Student: The Petersen graph is a 15j symbol of girth five. Why should its reduction cost follow from cycle lengths?

Lecturer: Start with the rules. A 3nj graph has 2n nodes and 3n lines, three at each node; its girth is the length of its shortest cycle. Take a line x with lines p, q at one end and r, t at the other. An interchange regroups them as (p, r) and (q, t), adding one sum over the new middle line and one 6j. A cycle through p, x, r loses one line, so g − 3 interchanges turn a g-cycle into a triangle. The triangle step shrinks that to a node and gives one 6j. We leave phases and dimension factors uncounted, and suppose that no cycle shorter than three arises before the final two-node graph.

Student: Each triangle step removes two nodes, so there are n − 1 of them, and s sums come with N = n − 1 + s symbols. But that leaves s open.

Lecturer: Counting nodes outward from a node or a line gives the Moore bound: 2n ≥ 3·2^((g−1)/2) − 2 for odd girth g, and 2n ≥ 2·2^(g/2) − 2 for even. Both imply g ≤ 2 log₂(n + 1). With ten, eight, six and four nodes the girth is therefore at most 5, 4, 4 and 3. Removing a shortest cycle each time and adding the values of g − 3, I estimate s = 4 and N = 8.

Student: That addition assumes each cycle is paid for separately, at the largest allowed girth. Can't one interchange serve two cycles?

Lecturer: It can, and the estimate is an upper bound. Let cycles of lengths g, g′ ≥ 4 share the line x and no other. One runs through p, x, r, the other through q, x, t. The interchange shortens both and separates them, so either can then be removed without changing the other's length. Together they need

1 + (g − 4) + (g′ − 4) = (g − 3) + (g′ − 3) − 1

interchanges. The first correction is Δs = −1. The number of triangle steps is unchanged, so ΔN = −1.

Student: Show me that in the Petersen graph.

Lecturer: Join the pentagons ABCDE and FHLGK by AF, BG, CH, DK, EL. Nodes A, B, C, D, F form one coupling tree and the rest another; the seven lines between them carry six momenta and their total. Interchange on AB, replacing AF, BC by AC, BF. Then interchange on AC, replacing AB, CD by AD, BC. Shrink the triangle ADE to A. The remaining eight-node graph has no triangle, and its squares ACHL and AKGL share AL.

Student: Your first interchange already shortened two pentagons, ABCDE and ABGKF, yet saved nothing against the estimate.

Lecturer: The estimate had already priced the eight-node stage as a square. The next choice matters. Interchange on AC, replacing AK, CH by AH, CK, and shrink AHL: the triangle-free 9j graph remains and needs a fourth interchange, so the bound is reached. Interchange instead on the shared line AL, replacing AK, HL by AH, KL: both squares become triangles, ACH and GKL. Shrinking them leaves the tetrahedron, which is the last 6j. Now s = 3 and N = 7.

Student: That saves just 12.5 percent of the symbols.

Lecturer: It also saves a sum. In a model with nested sums, each over an assumed M = 10 values, and every 6j evaluated in every term, the work is N·M^s evaluations. It falls from 80000 to 7000, by a factor of 11.4.

Compare the estimate, with s = 4 and N = 8, to the reduction that uses the shared line, with s = 3 and N = 7: the plot shows the work N·M^s of each against M for the Petersen graph. On logarithmic axes both are straight lines of slope s, so the gap widens as the sums get longer. The saved symbol gives only the fixed factor 8/7, while the saved sum gives a factor of M.

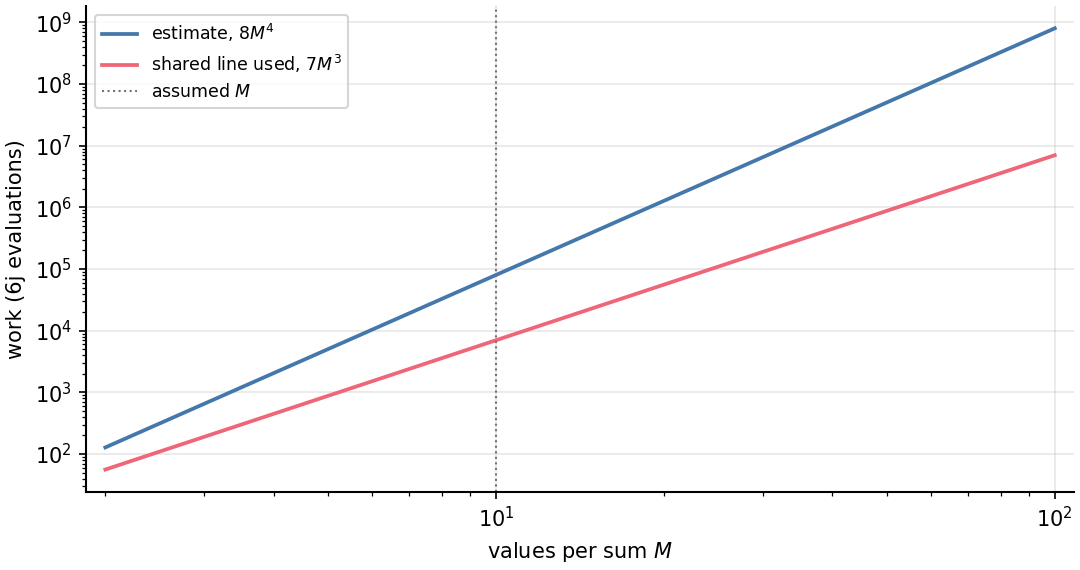

